Pinch-off voltage of a buried n-channel on a p-body

My stack is planar: gate, oxide, n-layer of thickness d, p-body. The coordinate x starts at the oxide/n-layer interface and grows into the semiconductor, so the junction sits at x = d. Source and drain contact the n-layer and are both held at 0 V. Any neutral part of the layer is therefore at the potential φ = 0. The gate voltage V_G is measured against the source, and the body is at −V_R with V_R ≥ 0.

Further conventions and premises:
- q > 0 is the elementary charge. N_D is the net donor density of the layer and N_A the net acceptor density of the body. Both are uniform and the junction is abrupt.
- ε_s is the permittivity of the semiconductor along x, and C_ox is the oxide capacitance per area.
- I use the depletion approximation: a region is either neutral, or free of mobile carriers with all its net dopants ionised.
- The body is thicker than its own depletion region.
- Charge in the oxide and at its interface does not change with V_G.

Problem 1. How much of the n-layer does the p-body deplete?

Let V_bi be the built-in potential, by which the neutral n-layer lies above the neutral body at V_R = 0. Find the depletion width W_n on the n-side when a neutral sheet remains in the layer.

Solution.

The total drop across the junction is V_j = V_bi + V_R. The field is zero in the neutral sheet and zero in the neutral body, so Gauss's law demands equal and opposite charges on the two sides:

N_D W_n = N_A W_p.

From each outer edge the field magnitude grows linearly towards the junction, with slope qN_D/ε_s on the n-side and qN_A/ε_s on the p-side. The two triangular areas add up to the drop:

V_j = q (N_D W_n² + N_A W_p²)/(2ε_s).

I insert W_p = N_D W_n/N_A and abbreviate K = 1 + N_D/N_A:

V_j = q N_D K W_n²/(2ε_s).

Solved for the width, this is

W_n = √[2ε_s V_j N_A / (q N_D (N_A + N_D))].

I also keep K W_n = W_n + W_p, the full width of the junction depletion region, for later.

Problem 2. How deep does the gate deplete the n-layer?

V_FB is the gate voltage, measured against the n-layer, at which the field at the n-layer surface vanishes. For V_G < V_FB, find the relation between V_G and the depth x_s of the surface depletion region, and solve it for x_s.

Solution.

The neutral sheet begins at x_s, so φ(x_s) = 0 and the field E(x_s) = 0. Poisson's equation dE/dx = qN_D/ε_s then gives, for 0 ≤ x ≤ x_s,

E(x) = −q N_D (x_s − x)/ε_s,
φ(x) = −q N_D (x_s − x)²/(2ε_s).

The surface potential is φ_s = −q N_D x_s²/(2ε_s). It is negative, so the electron bands bend upwards towards the oxide.

Next comes the oxide. Its charge is fixed, so the change of its voltage since flat band follows from the change of displacement at the surface:

ΔV_ox = ε_s E(0)/C_ox = −q N_D x_s/C_ox.

The gate voltage relative to flat band is the sum φ_s + ΔV_ox:

V_G = V_FB − q N_D x_s (1/C_ox + x_s/(2ε_s)).

This is a quadratic equation for x_s. Its non-negative root is

x_s = −ε_s/C_ox + √[(ε_s/C_ox)² + 2ε_s (V_FB − V_G)/(q N_D)].

The reference of V_FB matters. The work functions of body and layer, which share one electron affinity, differ by qV_bi, with the body's the larger. For the same gate and the same oxide and interface charge, the flat-band voltage of the p-body, measured against that body, is therefore V_FB − V_bi. The relation above needs the n-layer value V_FB.

Problem 3. At what gate voltage does the neutral channel vanish?

Combine the two depletion regions. Assume W_n < d.

Solution.

The neutral sheet has the thickness

b = d − W_n − x_s.

While b > 0, the sheet separates the two regions: W_n does not depend on V_G, and x_s does not depend on V_R. Differentiating the gate relation of Problem 2 gives

dx_s/dV_G = −1/[q N_D (1/C_ox + x_s/ε_s)] < 0.

So b shrinks steadily as V_G is lowered from V_FB, where x_s = 0 and b = d − W_n > 0. It reaches zero at one gate voltage, the one for which x_s equals

t = d − W_n.

I call this voltage V_P and put x_s = t into the gate relation:

V_P = V_FB − q N_D t (1/C_ox + t/(2ε_s)).

The thickness that enters is t and not d, because the junction has already emptied the part W_n. The field lines from the donors in that part end on acceptors in the body, while the charge of the donors in t is balanced by an equal and opposite change of the gate charge since flat band.

I can check this by counting all the charge at once. With ρ the charge density of the depleted semiconductor and zero field at the body edge x = d + W_p, Gauss's law and one integration by parts give

V_P − V_FB = −V_j − (1/ε_s) ∫ x ρ dx − (1/C_ox) ∫ ρ dx,

with both integrals from 0 to d + W_p. The last integral is q(N_D d − N_A W_p) = q N_D t. The first is

q [N_D d²/2 − N_A (d W_p + W_p²/2)].

With N_A W_p = N_D W_n and V_j from Problem 1, the terms in W_p² cancel. What remains of the first two terms is −q N_D (d − W_n)²/(2ε_s), which is the semiconductor term of V_P again.

Problem 4. How does the body bias shift the pinch-off?

Find dV_P/dV_R, and the reverse bias at which the channel closes at flat band.

Solution.

V_FB refers to the n-layer, so it stays put when the body is biased. V_R acts through W_n alone. From V_j = q N_D K W_n²/(2ε_s) I get

dW_n/dV_R = ε_s/(q N_D K W_n).

Since dt = −dW_n, the pinch-off voltage changes as

dV_P/dV_R = q N_D (1/C_ox + t/ε_s) · dW_n/dV_R.

The donor density cancels in the prefactor:

dV_P/dV_R = (t + ε_s/C_ox)/(W_n + W_p).

The slope is positive, so a reverse-biased body raises V_P towards V_FB. It is also a ratio of two capacitances per area: the junction's, ε_s/(W_n + W_p), over that of the oxide in series with the depleted thickness t.

The channel closes at flat band when W_n = d. The bias for this is

V_R* = q N_D K d²/(2ε_s) − V_bi.

The condition t > 0 is the same as V_R < V_R*. If V_R* is negative, the layer has no neutral sheet at flat band even with the body grounded, and the premise of Problem 3 is not met.

Problem 5. Does the layer stay closed below V_P?

Below V_P the two depletion regions have merged. Find how the highest potential in the layer responds to the gate.

Solution.

Let the potential peak be φ_m at x = x_m, with 0 < x_m < d. The field is zero there, so I can reuse both earlier integrations, starting from φ_m instead of 0.

Gate side: V_G − V_FB = φ_m − q N_D x_m (1/C_ox + x_m/(2ε_s)).

Body side: φ_m + V_j = q N_D K (d − x_m)²/(2ε_s).

Setting φ_m = 0 in the second line gives d − x_m = W_n, hence x_m = t, and the first line then returns V_P. The merged solution joins the earlier one at the pinch-off point.

Away from that point I differentiate both lines with respect to x_m and divide:

dφ_m/dV_G = K(d − x_m)/[K(d − x_m) + x_m + ε_s/C_ox].

For x_m < d this lies between 0 and 1. Both φ_m and V_G fall as x_m grows. Lowering V_G below V_P therefore moves the peak towards the junction and pulls φ_m below zero. The lowest electron energy across the layer then lies q|φ_m| above that of a neutral n-layer at source potential. The channel stays closed, behind a barrier that grows as V_G is lowered.

At V_P itself the slope becomes

dφ_m/dV_G = (W_n + W_p)/(d + W_p + ε_s/C_ox).

With r = dV_P/dV_R from Problem 4 this equals 1/(1 + r). A body that shifts V_P strongly thus goes with a gate that controls the barrier weakly.

Problem 6. A nitrogen-implanted 4H-SiC buried channel

The layer is 200 nm thick and the temperature is 300 K. Find V_P with the body grounded and with V_R = 5 V.

Solution.

The band gap is E_g = 3.26 eV (compiled value, Deguchi 2016, temperature not stated). I use it at the temperature of the problem. Everything else about the stack is assumed, so the voltages below belong to this model:
- net donor density N_D = 10¹⁷ cm⁻³, a flat profile ending at d
- net acceptor density N_A = 5 × 10¹⁶ cm⁻³
- Fermi level 0.15 eV below the conduction band edge in the neutral layer and 0.2 eV above the valence band edge in the neutral body
- relative permittivities 9.7 for the semiconductor and 3.9 for the oxide
- oxide thickness 50 nm
- flat-band voltage V_FB = 0.5 V, referred to the n-layer
- effective density of states of the valence band N_V = 2.5 × 10¹⁹ cm⁻³

The implant goes into p-type material, so the nitrogen must first compensate the acceptors. If these remain at density N_A in the layer and every nitrogen atom is an active donor, the nitrogen dose in the layer is (N_D + N_A)d = 3.00 × 10¹² cm⁻².

Junction side. The two Fermi-level distances are subtracted from the gap, which gives V_bi = 2.91 V. Problem 1 then yields, for the grounded body,

W_n = 102 nm, W_p = 204 nm, t = d − W_n = 98.0 nm.

W_n is smaller than d, so the layer has a neutral sheet at flat band and Problem 3 applies.

Gate side. The oxide enters through the length ε_s/C_ox = 124 nm. The two terms of the result are

oxide: q N_D t/C_ox = 2.27 V
semiconductor: q N_D t²/(2ε_s) = 0.896 V

and the pinch-off voltage with the body grounded is

V_P = −2.67 V.

It is negative, so this model channel conducts at V_G = 0 and needs a negative gate voltage to close.

I still have to check that no hole layer forms at the oxide, since its charge would spoil the depletion approximation. On the gate side the bands are highest at the surface, so holes are densest there. With Boltzmann statistics and the Fermi level of the grounded source and body,

p_s = N_V exp[−(E_g − δ_n − q|φ_s|)/(k_B T)],

where δ_n is the distance of the Fermi level from the conduction band edge in the neutral layer. At pinch-off |φ_s| is the semiconductor term above, and p_s/N_D = 1.6 × 10⁻³⁵. The hole charge can be dropped.

Body bias. At V_R = 5 V the junction takes W_n = 168 nm and leaves t = 31.9 nm. The full formula gives

V_P = −0.334 V.

By Problem 4, the channel would close at flat band for V_R* = 8.28 V, which lies above the bias used here.

How does the pinch-off voltage approach flat band as the reverse bias on the body grows? The plot shows V_P against V_R for the model stack, with d = 200 nm, N_D = 10¹⁷ cm⁻³, N_A = 5 × 10¹⁶ cm⁻³ and an oxide of 50 nm held fixed. The curve climbs from −2.67 V at V_R = 0, steeply at first and then more gently, and meets the line V_FB at the right-hand end, where V_R reaches V_R*.

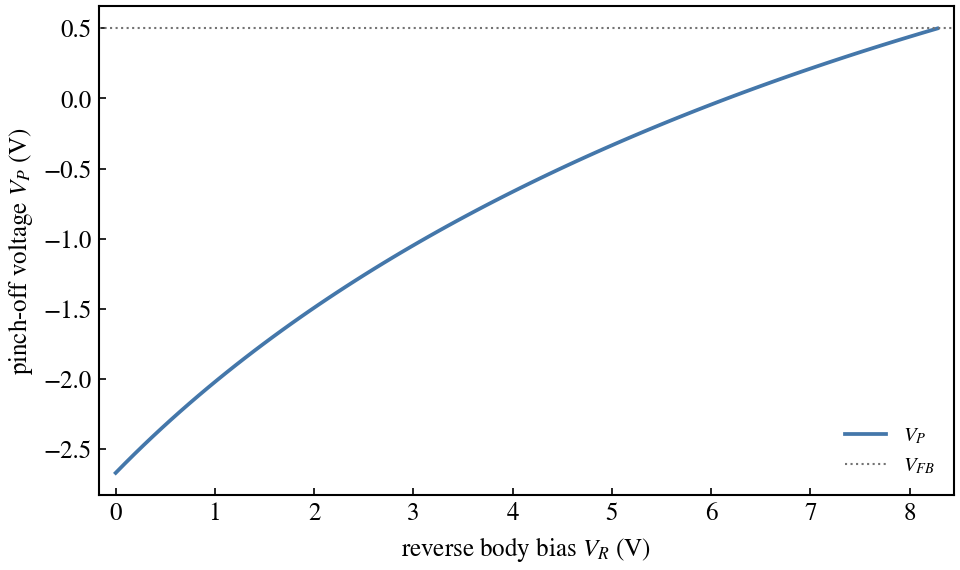

Sensitivity. With doping and bias fixed, dV_P/dd = −q N_D (1/C_ox + t/ε_s). For the grounded body this is −41.5 mV per nanometre of layer thickness: a thicker layer needs a more negative gate. Just below pinch-off, Problem 5 gives dφ_m/dV_G = 0.579, the share of a small gate step that reaches the potential peak.